# Ideality factor and emission regimes of a tunnelling Schottky contact

**Result.** For a uniformly doped n-type contact with tunnelling energy $E_{00}$, the forward current rises as $\exp(qV/E_0)$ to leading exponential order, with

$$E_0=E_{00}\coth\frac{E_{00}}{kT},\qquad n=\frac{E_0}{kT}=\frac{E_{00}}{kT}\coth\frac{E_{00}}{kT}.$$

Hence $n\to1+\tfrac13(E_{00}/kT)^2$ for $kT\gg E_{00}$, and $nkT\to E_{00}$ for $kT\ll E_{00}$.

## 1. Premises and conventions

- $q>0$ is the elementary charge and $V>0$ is forward bias. SI units are used, and $\varepsilon$ is the full permittivity of the semiconductor.
- The metal lies at $x<0$. The depletion layer fills $0<x<W$ and contains ionised donors of uniform density $N$ and no mobile charge.
- Electrons have an isotropic effective mass $m$. Energies are counted from the conduction-band edge of the neutral bulk.
- The barrier height on the metal side does not depend on $V$, and image-force lowering is left out. The band bending is then $E_b=E_{b0}-qV>0$.
- Transverse momentum is conserved. The transmission $D(E)$ depends on the energy $E$ of motion along $x$. It is $e^{-S(E)}$ for $0<E<E_b$, with $S$ the WKB exponent, and 1 for $E\ge E_b$.
- The bulk electrons are in equilibrium with chemical potential $\mu$, which does not depend on $V$.
- $J$ is the magnitude of the current density carried by electrons passing from semiconductor to metal.

## 2. The barrier and its exponent

The electron potential energy $U(x)$ obeys Poisson's equation $U''=q^2N/\varepsilon$ with $U(W)=U'(W)=0$. Therefore

$$U(x)=\frac{q^2N}{2\varepsilon}(W-x)^2=E_b\left(1-\frac xW\right)^2,\qquad W=\sqrt{\frac{2\varepsilon E_b}{q^2N}} .$$

Put $y=1-x/W$ and $e=E/E_b$. The classical turning point is $y=\sqrt e$, so

$$S=\frac2\hbar\int\sqrt{2m(U-E)}\,dx=\frac{2W\sqrt{2mE_b}}{\hbar}\int_{\sqrt e}^{1}\sqrt{y^2-e}\,dy .$$

An antiderivative is $\tfrac y2\sqrt{y^2-e}-\tfrac e2\ln\!\left(y+\sqrt{y^2-e}\right)$. With $r=\sqrt{1-e}$, the limits give

$$\int_{\sqrt e}^{1}\sqrt{y^2-e}\,dy=\frac12\left[r-e\ln\frac{1+r}{\sqrt e}\right]=\frac12\left[r-e\,\mathrm{artanh}\,r\right].$$

The last step uses $e=1-r^2$, which turns the logarithm into $\tfrac12\ln[(1+r)/(1-r)]$.

The prefactor is

$$\frac{W\sqrt{2mE_b}}{\hbar}=\frac{2E_b}{q\hbar}\sqrt{\frac{m\varepsilon}{N}}=\frac{E_b}{E_{00}},\qquad E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .$$

Thus

$$S=\frac{E_b}{E_{00}}\,s(e),\qquad s(e)=r-e\,\mathrm{artanh}\,r .$$

Two derivatives are needed. From $dr/de=-1/(2r)$ and $d(\mathrm{artanh}\,r)/dr=1/(1-r^2)=1/e$,

$$s'(e)=-\frac1{2r}-\mathrm{artanh}\,r+\frac1{2r}=-\mathrm{artanh}\,r .$$

At fixed $E$, $de/dE_b=-e/E_b$, so

$$\frac{\partial S}{\partial E_b}=\frac{s-e\,s'}{E_{00}}=\frac{r}{E_{00}}=\frac1{E_{00}}\sqrt{1-\frac E{E_b}} .$$

An electron near the band edge therefore has a transmission exponent that responds to bias with slope $1/E_{00}$. For an electron near the barrier top this slope tends to zero.

## 3. The current integral

With both spins counted,

$$J=q\int\frac{2\,d^3k}{(2\pi)^3}\,v_x f D .$$

Use $v_x\,dk_x=dE/\hbar$ and $d^2k_\perp=2\pi m\,dE_\perp/\hbar^2$. The transverse integral of the Fermi function is

$$\int_0^\infty\frac{dE_\perp}{1+e^{(E+E_\perp-\mu)/kT}}=kT\ln\!\left(1+e^{(\mu-E)/kT}\right).$$

Hence

$$J=\frac{qm}{2\pi^2\hbar^3}\int_0^\infty D(E)\,F(E)\,dE,\qquad F(E)=kT\ln\!\left(1+e^{(\mu-E)/kT}\right).$$

For $E-\mu\gg kT$ the supply function becomes $F=kT\,e^{\mu/kT}e^{-E/kT}$.

The opposite flow has the same $D$ and a chemical potential lower by $qV$. In the Boltzmann range the net current density is thus $J(1-e^{-qV/kT})$. The slope considered below is that of $J$, with the last factor divided out.

## 4. The slope as an average

Define the local slope energy $\mathcal E$ by

$$\frac1{\mathcal E}=\frac{d\ln J}{d(qV)}=-\frac{d\ln J}{dE_b}.$$

$F$ does not depend on $V$. The transmission is continuous at $E=E_b$, because $S(E_b)=0$, so the contributions from the moving limit cancel. Differentiation under the integral gives

$$\frac1{\mathcal E}=\frac{\langle r\rangle}{E_{00}},\qquad \langle r\rangle=\frac{\int_0^{E_b}\sqrt{1-E/E_b}\;D F\,dE}{\int_0^\infty D F\,dE}.$$

Here $r$ is set to zero above the barrier, where $D=1$ does not respond to bias. 

## 5. The energy that carries the current

Take the Boltzmann form of $F$ and write

$$u=\frac{E_{00}}{kT},\qquad \Lambda=\frac{E_b}{E_{00}} .$$

The weight $DF$ is proportional to $e^{-\Lambda g(e)}$, with

$$g(e)=\begin{cases}s(e)+ue,&0<e<1\\ ue,&e\ge1.\end{cases}$$

For $0<e<1$, $g'=u-\mathrm{artanh}\,r$. As $e$ grows from 0 to 1, $r$ falls from 1 to 0, so $g'$ rises steadily from $-\infty$ to $u>0$. Above $e=1$, $g$ keeps rising. There is one minimum, at

$$\mathrm{artanh}\,r_m=u\;\Rightarrow\; r_m=\tanh u,\qquad E_m=E_b(1-r_m^2)=\frac{E_b}{\cosh^2u}.$$

Its value is $g(e_m)=r_m-e_mu+ue_m=\tanh u$, and its curvature is $g''(e_m)=1/(2e_mr_m)>0$.

Now let $\Lambda\to\infty$ at fixed $u>0$. By Laplace's theorem the normalised weight concentrates at $e_m$. Since $r$ is bounded and continuous, $\langle r\rangle\to r_m=\tanh u$. Therefore

$$\boxed{\;\mathcal E\to E_0=\frac{E_{00}}{\tanh u}=E_{00}\coth\frac{E_{00}}{kT}\;}$$

The ideality factor is defined by $n=E_0/kT$, so that $qV/E_0=qV/(nkT)$. This gives $n=u\coth u$.

**Finite band bending.** Laplace's formula for the integral over $e$ is

$$\int_0^\infty e^{-\Lambda g}\,de\simeq\sqrt{\frac{2\pi}{\Lambda g''(e_m)}}\;e^{-\Lambda\tanh u}.$$

With $dE=E_b\,de$, the current varies as $J\propto E_b^{1/2}e^{-E_b/E_0}$. The Laplace expansion applies also to the integral with $r$ inserted, so its logarithm may be differentiated term by term:

$$\frac1{\mathcal E}=\frac1{E_0}-\frac1{2E_b}+O\!\left(\frac{E_{00}}{E_b^2}\right).$$

The second term comes from the prefactor. It vanishes relative to the first as $\Lambda\to\infty$ at fixed $u$.

## 6. The regimes

**Thermionic emission, $u\ll1$.** From $\coth u=1/u+u/3-u^3/45+\dots$,

$$n=1+\frac{u^2}{3}-\frac{u^4}{45}+\dots,\qquad E_m\simeq E_b(1-u^2).$$

The current crosses near the barrier top, and tunnelling raises $n$ above 1 in second order.

**Thermionic-field emission, $u\sim1$.** The energy $E_m=E_b/\cosh^2u$ lies inside the barrier, between its top and the band edge. Both $kT$ and $E_{00}$ enter the slope.

**Field emission, $u\gg1$.** From $\coth u=1+2/(e^{2u}-1)$,

$$nkT=E_{00}\left(1+\frac{2}{e^{2u}-1}\right)\to E_{00},\qquad E_m\simeq4E_be^{-2u}.$$

The current crosses near the band edge. The factor $n\simeq E_{00}/kT$ grows on cooling, while the slope energy $nkT$ stays finite.

**Field emission from a degenerate gas.** As $E_m$ sinks, the condition $E_m-\mu\gg kT$ can fail. The average in Section 4 does not need that condition. For $T\to0$ with $\mu\to\zeta$ and $0<\zeta<E_b$, the supply function becomes $F=\zeta-E$ for $E<\zeta$ and zero above. Over this range $r$ lies between $\sqrt{1-\zeta/E_b}$ and 1. Consequently

$$E_{00}<\mathcal E<\frac{E_{00}}{\sqrt{1-\zeta/E_b}} .$$

For $\zeta\ll E_b$ the degenerate gas gives the same limit, $\mathcal E\to E_{00}$.

## 7. The plot of $nkT$ against $kT$

The ordinate is $E_0$. Its derivative at fixed $E_{00}$ is

$$\frac{dE_0}{d(kT)}=\frac{u^2}{\sinh^2u},$$

which lies between 0 and 1 because $\sinh u>u$ for $u>0$. The curve has these properties:

- Towards small $kT$ it levels off at $E_{00}$. The saturation occurs on cooling.
- Towards large $kT$ it approaches the line $nkT=kT$ from above, with $nkT-kT\simeq E_{00}^2/(3kT)$.
- It stays above both asymptotes, since $\coth u>1$ and $u\coth u>1$.

The plateau gives the doping through the definition of $E_{00}$:

$$N=\frac{4m\varepsilon E_{00}^2}{q^2\hbar^2}.$$

Setting $E_{00}=kT$ in this formula gives the doping at which $u=1$.

The passage of $E_0=E_{00}\coth(E_{00}/kT)$ from the plateau to the line $nkT=kT$ is plotted with both energies in units of a fixed $E_{00}$, in the limit of large band bending. The slope energy leaves the plateau smoothly on heating and approaches the thermionic line from above. At $u=1$, where the two asymptotes cross, it is 1.31 $E_{00}$.

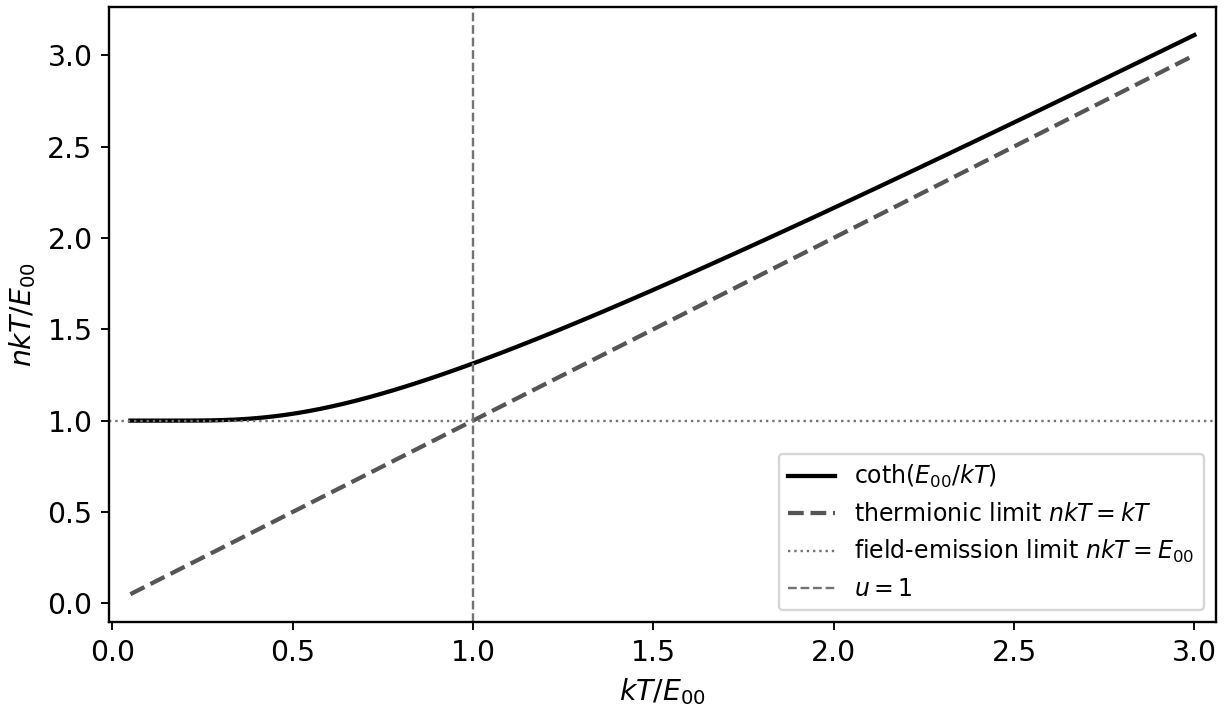

## 8. Numerical illustration

Take a model contact of the Pd/n-In0.53Ga0.47As kind with $N=$ 10¹⁷ cm⁻³. The effective mass is assumed to be 0.04 free-electron masses, the relative permittivity is assumed to be 14, and the band bending at the operating bias is assumed to be $E_b=$ 0.3 eV. These parameters are held fixed with temperature, and the bulk electron density is set equal to $N$. The results belong to this model.

The depletion width is $W=$ 68.1 nm. The tunnelling energy is

$$E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}},$$

which equals 7.85 meV, so $\Lambda=$ 38.2.

The Boltzmann condition is checked at $E_m$. The zero-temperature Fermi energy is $\zeta=\hbar^2(3\pi^2N)^{2/3}/(2m)=$ 19.6 meV. The density of states rises with energy, so at fixed electron density $\mu$ falls on heating and $\mu<\zeta$. The distance $(E_m-\zeta)/kT$ is thus a lower bound for $(E_m-\mu)/kT$.

The last column below is $n_b=\mathcal E/kT=u/\langle r\rangle$ at the stated finite $E_b$, from numerical integration of

$$\langle r\rangle=\frac{\int_0^1 r\,e^{-\Lambda g}\,de}{\int_0^1 e^{-\Lambda g}\,de+e^{-\Lambda u}/(\Lambda u)} .$$

| $T$ (K) | $kT$ (meV) | $u$ | $E_m/E_b$ | $(E_m-\zeta)/kT$ | $n$ | $nkT$ (meV) | $n_b$ |
|---|---|---|---|---|---|---|---|
| 300 | 25.9 | 0.303 | 0.913 | 9.84 | 1.03 | 26.6 | 1.07 |
| 150 | 12.9 | 0.607 | 0.706 | 14.9 | 1.12 | 14.5 | 1.15 |
| 77 | 6.64 | 1.18 | 0.314 | 11.2 | 1.43 | 9.47 | 1.45 |

At 300 K, $E_{00}<kT$, and the thermionic expansion $1+u^2/3$ gives 1.03. At 77 K, $E_{00}>kT$, and the contact is in the thermionic-field range. In each row $n_b$ exceeds $n$ because the band bending is finite.

For $T\to0$ the degenerate bounds place the slope energy between 7.85 and 8.12 meV. At 300 K, $u=1$ would require a doping of 1.09 × 10¹⁸ cm⁻³ with the same assumed mass and permittivity.